Appendix: One binding energy for all traps

1. The result and its premises

Hydrogen in steel occupies lattice sites, of density NL, and trap sites at carbide interfaces, of density NT. Let θ be the occupied fraction of the lattice sites and Eb > 0 the energy by which a trap binds hydrogen more strongly than a lattice site does. The trap constant is K = exp(Eb/(kT)), with k the Boltzmann constant. The premises are local equilibrium between the two kinds of site, at most one atom per site, no interaction between dissolved atoms, and no entropy difference between an occupied trap and an occupied lattice site. The total content is then

c = NL θ + NT K θ/(1 − θ + K θ).   (1)

For θ ≪ 1 the factor 1 − θ is replaced by 1. Trapped and lattice hydrogen are then equal in amount at

θ₀ = NT/NL − 1/K,   (2)

which is positive if K NT > NL. Below this occupancy traps hold the larger share; above it the lattice does.

The assumption examined here is that every trap has the same binding energy.

2. Where the assumption enters

Equal chemical potentials on a lattice site and on a trap of binding energy E require

kT ln[θ/(1 − θ)] = −E + kT ln[f/(1 − f)],

where f is the probability that this trap is occupied. Solving for f gives

f = exp(E/(kT)) θ/(1 − θ + exp(E/(kT)) θ).

This holds trap by trap. The trapped content is the sum of f over all traps, hence NT⟨f⟩, where the brackets denote the average over traps. Equation (1) follows when E = Eb for each of them, because the average then equals a single term. The assumption therefore enters at the summation, after the equilibrium condition has been used.

3. The leading correction to the content

Let the binding energies have mean Eb and standard deviation s. Define x = (E − Eb)/(kT) and w = s/(kT), so that ⟨x⟩ = 0 and ⟨x²⟩ = w². From here on K belongs to the mean energy, and f₀ = Kθ/(1 − θ + Kθ) is the occupancy of a trap at that energy.

Differentiating f with respect to x gives df/dx = f(1 − f), and a second differentiation gives f(1 − f)(1 − 2f). The linear term of the expansion averages to zero. To second order in x,

c = NL θ + NT [f₀ + (w²/2) f₀(1 − f₀)(1 − 2f₀)].   (3)

The correction is positive while f₀ < 1/2 and negative when f₀ > 1/2. In the first range the strong traps gain more hydrogen than the weak ones lose. In the second the strong traps are closer to saturation, and the loss from the weak ones prevails.

4. The leading correction to the crossover

For θ ≪ 1, put u = Kθ and q = K NT/NL. Equality of trapped and lattice hydrogen, divided by the lattice content, reads

q ⟨eˣ/(1 + u eˣ)⟩ = 1.   (4)

With a single energy this is q/(1 + u) = 1, so u₀ = q − 1, which is equation (2). With a spread, the second derivative of eˣ/(1 + u eˣ) at x = 0 is (1 − u)/(1 + u)³, and equation (4) becomes

q [1/(1 + u) + (w²/2)(1 − u)/(1 + u)³] = 1.

Insert u = u₀ + δ and keep terms linear in δ and w². The two changes cancel if

δ = (w²/2)(1 − u₀)/(1 + u₀) = w²(2 − q)/(2q).

Division by K gives the corrected crossover,

θ = NT/NL − 1/K + (w²/K)(1/q − 1/2).   (5)

The correction raises the crossover occupancy for q < 2 and lowers it for q > 2. At q = 2 the traps of mean energy are half full at the crossover. If the distribution is symmetric, the shift at q = 2 vanishes to every order: with u = 1, the occupancies at x and −x add up to 1, so ⟨f⟩ = 1/2 whatever the width.

The condition for existence changes too. The left side of equation (4) falls steadily from q⟨eˣ⟩ at u = 0 towards zero at large u. A crossover therefore exists if and only if q⟨eˣ⟩ > 1. Since eˣ is convex, ⟨eˣ⟩ > 1 for any nonzero spread, and the crossover survives at some values of q below 1. Each term in the average is smaller than 1/u, so the solution obeys u < q, or θ < NT/NL. The dilute form thus follows from NT ≪ NL.

5. Size in a model steel gas line

Take a model steel with assumed values NL = 5 × 10²³ cm⁻³, NT = 10²⁰ cm⁻³ and mean binding energy Eb = 0.30 eV. Let half of the interface traps bind with Eb + s and half with Eb − s, with an assumed s = 15 meV. The results below belong to this model.

Two equal populations allow a check without expansion. Equation (4) becomes

(q/2)[e^w/(1 + u e^w) + e^(−w)/(1 + u e^(−w))] = 1.

Clearing the denominators gives u² + (2 cosh w − q)u + 1 − q cosh w = 0. For q cosh w > 1 its positive root is

u = q/2 − cosh w + √(q²/4 + sinh² w).   (6)

Expanding equation (6) to order w² returns the δ of section 4. For three wall temperatures, the relative change of the crossover occupancy, (θ − θ₀)/θ₀, is as follows.

T = 300 K: q = 21.9, θ₀ = 1.91 × 10⁻⁴
   leading term −0.73 percent; equation (6) −0.75 percent

T = 350 K: q = 4.18, θ₀ = 1.52 × 10⁻⁴
   leading term −2.0 percent; equation (6) −2.0 percent

T = 400 K: q = 1.20, θ₀ = 3.40 × 10⁻⁵
   leading term 31 percent; equation (6) 26 percent

The sign changes at q = 2, which the model reaches at T = Eb/(k ln(2NL/NT)) = 378 K. At the highest of the three temperatures the leading term overstates the shift. There q is close to 1, so θ₀ is a small difference of two larger terms, and a modest absolute shift becomes a large relative one.

The dilute approximation does not obscure these changes. For a single energy, equation (1) without it gives θ = (q − 1)/(K − 1), which exceeds θ₀ by the fraction 1/(K − 1). At each of the three temperatures this fraction is less than one hundredth of the magnitude of the change from equation (6).

The shift carries over to gas pressure. For ideal H₂ gas in equilibrium with a dilute lattice, Sieverts' law gives θ proportional to √p at fixed temperature, with a factor that does not depend on the traps. The crossover pressure therefore scales as θ². At 400 K the spread multiplies it by 1.58, according to equation (6).

The temperature at which the crossover disappears moves as well. With one binding energy it is Eb/(k ln(NL/NT)) = 408.7 K. With two populations the condition is q cosh w = 1, which gives 412.9 K. Between these temperatures the single-energy model has more hydrogen in the lattice than in the traps at every occupancy, whereas the model with a spread still has a trap-dominated range at low pressure.

The plot below shows the crossover occupancy against temperature for a single binding energy and, from equation (6), for two equal populations with s = 15 meV, both with mean energy 0.30 eV and the site densities given above; a curve lies at zero where no crossover exists. Traps hold the larger share of the hydrogen below each curve. Above the temperature at which q = 2, the spread enlarges this trap-dominated range and lets it persist to a higher temperature.

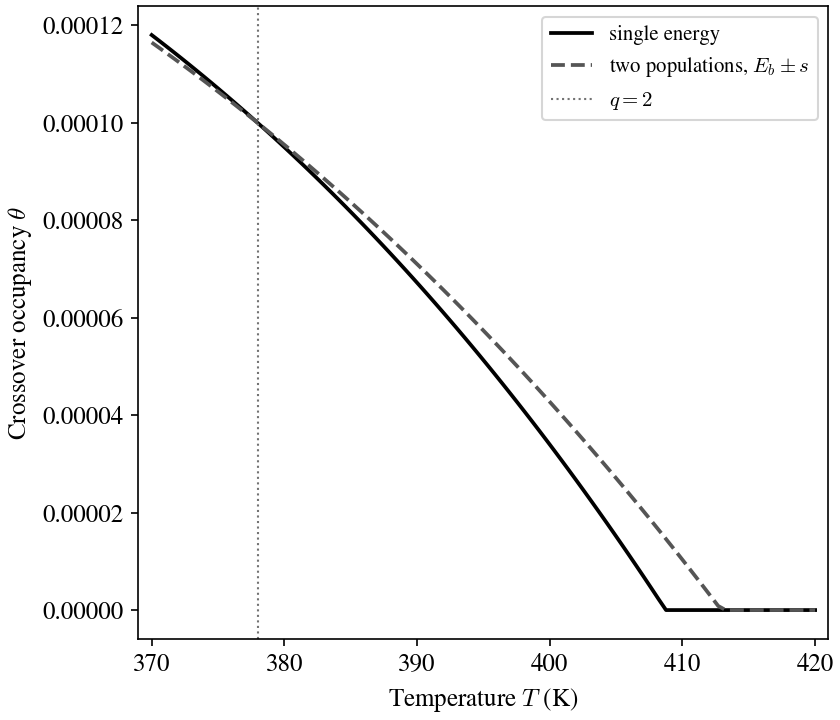

